\section*{Saddle barrier over a low-work-function grain}

\subsection*{Problem}

A model TiN gate film has a flat, unbounded surface at $z=0$ and faces vacuum at $z>0$. One circular grain of diameter $D=10\,\text{nm}$, centred on the $z$ axis, has an assumed work function $\Phi_p=4.2\,\text{eV}$. The work function $\Phi_s$ of the surroundings is higher by an assumed step $\Delta\Phi=\Phi_s-\Phi_p=0.4\,\text{eV}$, which is sharp at the grain edge. Far from the grain, a uniform field of magnitude $F=0.01\,\text{V/nm}$ pulls electrons away from the film.

The film is a conductor with one Fermi level, the vacuum holds no space charge, and image forces are neglected. The elementary charge $e$ is positive. The electron's potential energy $U$ is measured from the Fermi level, so just outside the surface it equals the local work function. The added axial barrier $B$ is the greatest value of $U(z)-U(0)$ on the axis, $z\ge 0$.

\begin{enumerate}
\item[(a)] Find $U(z)$ on the axis. \hfill [4 marks]
\item[(b)] Derive $B$ as a function of $F$, and show that an axial maximum at $z>0$ is a saddle point of $U$. \hfill [7 marks]
\item[(c)] Calculate the height of the saddle above the surface, $B$, and the energy of the saddle above the Fermi level. \hfill [5 marks]
\item[(d)] Find the lowest field at which $B=0$, and the field at which $B=\Delta\Phi/2$. \hfill [4 marks]
\end{enumerate}

\subsection*{Solution}

\textbf{(a)} Let $R=D/2=5\,\text{nm}$ and write $U=\Phi_s-eFz+w$. The term $w$ obeys Laplace's equation for $z>0$, vanishes far away, and equals $-\Delta\Phi$ on the disc and zero on the rest of the plane. Poisson's integral for the half-space gives, on the axis,
\begin{equation}
w(z)=-\frac{\Delta\Phi\,z}{2\pi}\int_0^R\frac{2\pi\rho\,d\rho}{(z^2+\rho^2)^{3/2}}
=-\Delta\Phi\left[1-\frac{z}{\sqrt{z^2+R^2}}\right].
\end{equation}
Since $\Phi_s-\Delta\Phi=\Phi_p$,
\begin{equation}
U(z)=\Phi_p+\Delta\Phi\,\frac{z}{\sqrt{z^2+R^2}}-eFz .
\label{eq:U}
\end{equation}
The second term raises the energy from the patch level towards that of the surroundings, and the third lowers it.

\textbf{(b)} Differentiation of \eqref{eq:U} gives
\begin{equation}
\frac{dU}{dz}=\frac{\Delta\Phi\,R^2}{(z^2+R^2)^{3/2}}-eF,
\qquad
\frac{d^2U}{dz^2}=-\frac{3\,\Delta\Phi\,R^2z}{(z^2+R^2)^{5/2}} .
\label{eq:dU}
\end{equation}
Define the dimensionless field
\begin{equation}
f=\frac{eFR}{\Delta\Phi}.
\end{equation}

\emph{Case $0<f<1$.} Setting $dU/dz=0$ gives $\sqrt{z^2+R^2}=Rf^{-1/3}$, hence
\begin{equation}
z_m=R\sqrt{f^{-2/3}-1}.
\label{eq:zm}
\end{equation}
The second derivative is negative for $z>0$, so this single stationary point is the axial maximum. Inserting it in \eqref{eq:U},
\begin{align}
B&=U(z_m)-\Phi_p
=\Delta\Phi\,\frac{z_m}{R}\left(f^{1/3}-f\right)\nonumber\\
&=\Delta\Phi\,f^{-1/3}\sqrt{1-f^{2/3}}\;f^{1/3}\left(1-f^{2/3}\right),
\end{align}
and therefore
\begin{equation}
B=\Delta\Phi\left[1-\left(\frac{eFR}{\Delta\Phi}\right)^{2/3}\right]^{3/2}.
\label{eq:B}
\end{equation}

\emph{Case $f\ge 1$.} For every $z>0$ the first term of $dU/dz$ is less than $\Delta\Phi/R$, which is at most $eF$. The energy falls from the surface outwards, its greatest axial value is $U(0)$, and $B=0$.

\emph{Saddle.} By axial symmetry the transverse first derivatives vanish on the axis and the two transverse second derivatives are equal. Laplace's equation then gives
\begin{equation}
\frac{\partial^2U}{\partial x^2}=\frac{\partial^2U}{\partial y^2}
=-\frac12\,\frac{\partial^2U}{\partial z^2}>0
\quad\text{at } z=z_m .
\end{equation}
The point is a maximum along the axis and a minimum across it, which makes it a saddle.

\textbf{(c)} The field energy over one radius is
\begin{equation}
eFR=e\,(0.01\,\text{V/nm})(5\,\text{nm})=0.0500\,\text{eV},
\end{equation}
so that
\begin{equation}
f=\frac{0.0500\,\text{eV}}{0.4\,\text{eV}}=0.125,
\qquad f^{2/3}=0.250 .
\end{equation}
As $f<1$, equations \eqref{eq:zm} and \eqref{eq:B} apply:
\begin{align}
z_m&=(5\,\text{nm})\sqrt{\frac{1}{0.250}-1}=8.66\,\text{nm},\\
B&=(0.4\,\text{eV})\,(1-0.250)^{3/2}=0.260\,\text{eV}.
\end{align}
The two terms of \eqref{eq:U} confirm this value: at $z_m$ the patch term is $0.346\,\text{eV}$ and the field term is $-0.0866\,\text{eV}$. The saddle lies above the Fermi level by
\begin{equation}
\Phi_p+B=4.2\,\text{eV}+0.260\,\text{eV}=4.46\,\text{eV}.
\end{equation}

\textbf{(d)} The barrier first vanishes at $f=1$:
\begin{equation}
F_0=\frac{\Delta\Phi}{eR}
=\frac{0.4\,\text{eV}}{e\,(5\,\text{nm})}
=0.0800\,\text{V/nm}.
\end{equation}
Equation \eqref{eq:B} can be written $(B/\Delta\Phi)^{2/3}+(F/F_0)^{2/3}=1$. With $B=\Delta\Phi/2$,
\begin{equation}
F_{1/2}=F_0\left[1-\left(\tfrac12\right)^{2/3}\right]^{3/2}
=0.0180\,\text{V/nm}.
\end{equation}

Equation \eqref{eq:B}, continued by $B=0$ above $F_0$, is plotted against the field for $D=10\,\text{nm}$ and $\Delta\Phi=0.4\,\text{eV}$. The barrier falls most steeply at weak fields, so half of it is already gone at $F_{1/2}=0.225\,F_0$, and it then levels off smoothly to zero at $F_0$.

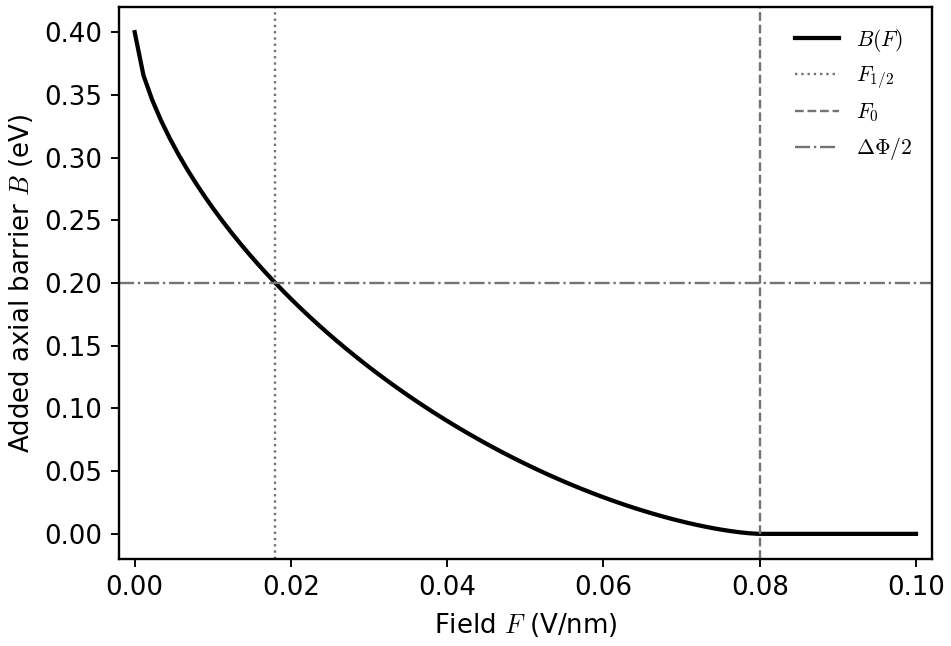

The numerical results belong to the model film, since they rest on the assumed $\Phi_p$ and $\Delta\Phi$.